\section*{Range of halogen ordering along a dimer row}

On Si(100) the surface atoms pair into dimers, and the dimers line up in rows. Suppose that fluorine covers half of the dimers in a row and that neighbouring fluorinated dimers repel each other. This guide derives how far the resulting order reaches. At each \textbf{Predict} prompt, cover the lines below it and write down your answer before you read on.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item A row consists of $N$ dimer units, closed into a ring, with $N\to\infty$ at the end. Different rows do not interact.
\item Unit $i$ is either halogenated, with a halogen on both dimer atoms ($n_i=1$), or bare ($n_i=0$).
\item Two adjacent halogenated units cost an energy $w>0$. There is no interaction at larger separation.
\item The row is in equilibrium at temperature $T>0$ with a reservoir. The chemical potential $\mu$ counts halogenated units, and its zero is the free energy of one isolated halogenated unit.
\end{itemize}

The coverage is $\theta=\langle n_i\rangle$. The occupation correlation at separation $r$, counted in dimer spacings, is the covariance
\begin{equation}
C(r)=\langle n_i n_{i+r}\rangle-\theta^2 .
\end{equation}
It is zero for independent units, positive if equal occupations are favoured, and negative if opposite occupations are favoured.

With $\beta=1/(kT)$, a configuration has the statistical weight
\begin{equation}
W=\exp\Big[-\beta w\sum_i n_i n_{i+1}+\beta\mu\sum_i n_i\Big],\qquad n_{N+1}=n_1 .
\end{equation}

\subsection*{2. From a sum over configurations to a matrix}

\textbf{Predict:} how can $W$ be split into factors that each involve one pair of neighbours?

Give half of each unit's chemical potential to the bond on its left and half to the bond on its right. On the ring, $\sum_i n_i=\sum_i (n_i+n_{i+1})/2$, so $W=\prod_i M(n_i,n_{i+1})$ with
\begin{equation}
M(n,n')=\exp\Big[-\beta w\,nn'+\tfrac12\beta\mu(n+n')\Big].
\end{equation}
Write $z=e^{\beta\mu}$ and $q=e^{-\beta w}$. With the states in the order $n=0,1$,
\begin{equation}
M=\begin{pmatrix}1&\sqrt z\\ \sqrt z& zq\end{pmatrix}.
\end{equation}
Summing over the occupation of a unit multiplies the two matrices that share it, and the ring closes the product into a trace. The partition function is therefore $Z=\mathrm{Tr}\,M^N$.

The eigenvalues follow from the trace $1+zq$ and the determinant $z(q-1)$:
\begin{equation}
\Lambda_\pm=\tfrac12\left(1+zq\pm D\right),\qquad D=\sqrt{(1-zq)^2+4z}.
\end{equation}

\textbf{Predict:} what sign does $\Lambda_-$ have when $w>0$?

Repulsion means $q<1$, so the product $\Lambda_+\Lambda_-=z(q-1)$ is negative. Since $\Lambda_+>0$, it follows that $\Lambda_-<0$. The sum $\Lambda_++\Lambda_-=1+zq$ is positive, so $\Lambda_+>|\Lambda_-|$. The ratio
\begin{equation}
\lambda=\frac{\Lambda_-}{\Lambda_+}
\end{equation}
therefore satisfies $-1<\lambda<0$.

\subsection*{3. The covariance at any coverage}

The matrix $P=\mathrm{diag}(0,1)$ inserts the value of $n$ at a unit. Hence
\begin{equation}
\langle n_i n_{i+r}\rangle=\frac{\mathrm{Tr}\left(P M^{r} P M^{N-r}\right)}{\mathrm{Tr}\,M^N}.
\end{equation}
$M$ is real and symmetric, so its eigenvectors can be chosen orthonormal:
\begin{equation}
v_+=\begin{pmatrix}\cos\varphi\\ \sin\varphi\end{pmatrix},\qquad
v_-=\begin{pmatrix}-\sin\varphi\\ \cos\varphi\end{pmatrix}.
\end{equation}
Let $P_{kl}=v_k^{\mathsf T}Pv_l$. In this basis
\begin{equation}
\langle n_i n_{i+r}\rangle=\frac{\sum_{k,l}\Lambda_k^{r}\Lambda_l^{N-r}P_{kl}^2}{\Lambda_+^N+\Lambda_-^N}.
\end{equation}

\textbf{Predict:} which terms survive as $N\to\infty$ at fixed $r$?

Divide numerator and denominator by $\Lambda_+^N$. The denominator becomes $1+\lambda^N\to1$. Each term with $l=-$ contains $\lambda^{N-r}\to0$. The terms with $l=+$ remain:
\begin{equation}
\langle n_i n_{i+r}\rangle=P_{++}^2+\lambda^r P_{-+}^2 .
\end{equation}
The same argument with a single $P$ gives the coverage,
\begin{equation}
\theta=P_{++}=\sin^2\varphi .
\end{equation}
The other matrix element is $P_{-+}=\sin\varphi\cos\varphi$, whose square is $\theta(1-\theta)$. Subtracting $\theta^2$ leaves
\begin{equation}
C(r)=\theta(1-\theta)\,\lambda^r,\qquad r=0,1,2,\dots
\end{equation}

\textbf{Check yourself:} what should $C(0)$ be?

Because $n_i^2=n_i$, the variance is $\theta-\theta^2=\theta(1-\theta)$. The formula gives this value at $r=0$.

The ratio $\lambda$ depends on $z$ and $q$, and through $z$ on the coverage. The next step fixes $z$.

\subsection*{4. Fixing half coverage}

\textbf{Predict:} which chemical potential gives $\theta=1/2$? Consider what happens when halogenated and bare units change roles.

The spectral form of $M$ is $M=\Lambda_+v_+v_+^{\mathsf T}+\Lambda_-v_-v_-^{\mathsf T}$. Its lower diagonal element reads
\begin{equation}
zq=\Lambda_+\theta+\Lambda_-(1-\theta).
\end{equation}
Solving for $\theta$, with $\Lambda_+-\Lambda_-=D$, gives
\begin{equation}
\theta=\frac{zq-\Lambda_-}{D}=\frac12\left[1+\frac{zq-1}{D}\right].
\end{equation}
Half coverage thus requires $zq=1$, and this condition is also sufficient. In terms of energies it is $\mu=w$. The two diagonal elements of $M$ are then equal, which expresses the symmetry between halogenated and bare units.

\subsection*{5. The decay factor at half coverage}

Insert $z=1/q=e^{\beta w}$:
\begin{equation}
M=\begin{pmatrix}1&e^{\beta w/2}\\ e^{\beta w/2}&1\end{pmatrix},\qquad
\Lambda_\pm=1\pm e^{\beta w/2}.
\end{equation}

\textbf{Predict:} form the ratio and simplify it to one hyperbolic function.

Multiply numerator and denominator by $e^{-\beta w/4}$:
\begin{equation}
\lambda=\frac{1-e^{\beta w/2}}{1+e^{\beta w/2}}
=\frac{e^{-\beta w/4}-e^{\beta w/4}}{e^{-\beta w/4}+e^{\beta w/4}}
=-\tanh\!\left(\frac{w}{4kT}\right).
\end{equation}

A second route tests the factor 4. The joint probability of two neighbouring occupations is $p(n,n')=v_+(n)M(n,n')v_+(n')/\Lambda_+$. The eigenvector components cancel in the combination
\begin{equation}
\frac{p(1,1)\,p(0,0)}{p(1,0)^2}=\frac{M(1,1)M(0,0)}{M(1,0)^2}=q=e^{-\beta w}.
\end{equation}
At half coverage $C(1)=\lambda/4$, so $p(1,1)=p(0,0)=(1+\lambda)/4$ and $p(1,0)=(1-\lambda)/4$. Therefore
\begin{equation}
\left(\frac{1+\lambda}{1-\lambda}\right)^2=e^{-\beta w}
\quad\Longrightarrow\quad
\frac{1+\lambda}{1-\lambda}=e^{-\beta w/2},
\end{equation}
where the positive root applies because $|\lambda|<1$. Solving for $\lambda$ again gives $-\tanh(\beta w/4)$.

\subsection*{6. Alternation and its range}

\textbf{Predict:} $\lambda$ is negative. What does the covariance do as $r$ increases?

Write $\lambda^r=(-1)^r|\lambda|^r$ and express the magnitude as an exponential:
\begin{equation}
C(r)=\tfrac14(-1)^r e^{-r/\xi},\qquad
\xi=-\frac{1}{\ln|\lambda|}=-\frac{1}{\ln\tanh\!\left(w/(4kT)\right)} .
\end{equation}
The correlation length $\xi$ is counted in dimer spacings. It is positive because $0<|\lambda|<1$. Odd separations favour opposite occupations and even separations favour equal ones: the row has alternating order of finite range. Since $C(r)\to0$ as $r\to\infty$, there is no long-range order at $T>0$. As $\tanh$ is an increasing function, $\xi$ grows when $w$ rises or $T$ falls.

The plot below shows $\xi$ at half coverage as a function of $w$, with $T$ held fixed at 300 K, 500 K and 700 K. Each curve rises with $w$, and the colder the row, the weaker the repulsion at which $\xi$ reaches one dimer spacing.

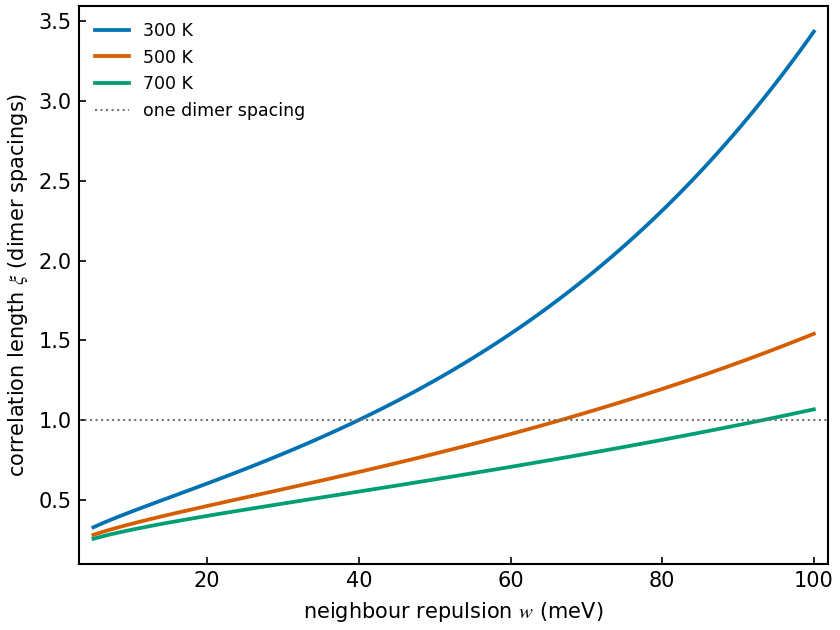

A conditional probability puts this in terms of sites. Given a halogenated unit, the unit at separation $r$ is halogenated with probability
\begin{equation}
p_r=\frac{\langle n_i n_{i+r}\rangle}{\theta}=\frac{1+\lambda^r}{2}.
\end{equation}

\subsection*{7. Numerical illustration: F on Si(100)}

Take a half-covered row at 500 K with an assumed neighbour repulsion $w$ of 30 meV. The results below belong to this model row. The thermal energy $kT$ is 43.1 meV, so $w<kT$, which is the sense in which the repulsion is weak here.

\textbf{Predict:} will the correlation length be longer or shorter than one dimer spacing?

The argument of the hyperbolic tangent is $w/(4kT)=0.174$, and hence
\begin{equation}
\lambda=-0.172,\qquad \xi=0.569\ \text{dimer spacings}.
\end{equation}
The correlation length is shorter than one dimer spacing, so each further step along the row reduces $|C|$ by more than a factor $e$. The first three separations give:

\begin{center}
\begin{tabular}{ccc}
$r$ & $C(r)$ & $p_r$\\
\hline
1 & $-0.04308$ & $0.4138$\\
2 & $0.00742$ & $0.5148$\\
3 & $-0.00128$ & $0.4974$
\end{tabular}
\end{center}

The signs alternate as derived. Next to a fluorinated dimer, the probability of finding another one is 0.414 instead of the uncorrelated value 1/2. For the assumed repulsion, the alternating order at 500 K has a correlation length of 0.569 dimer spacings.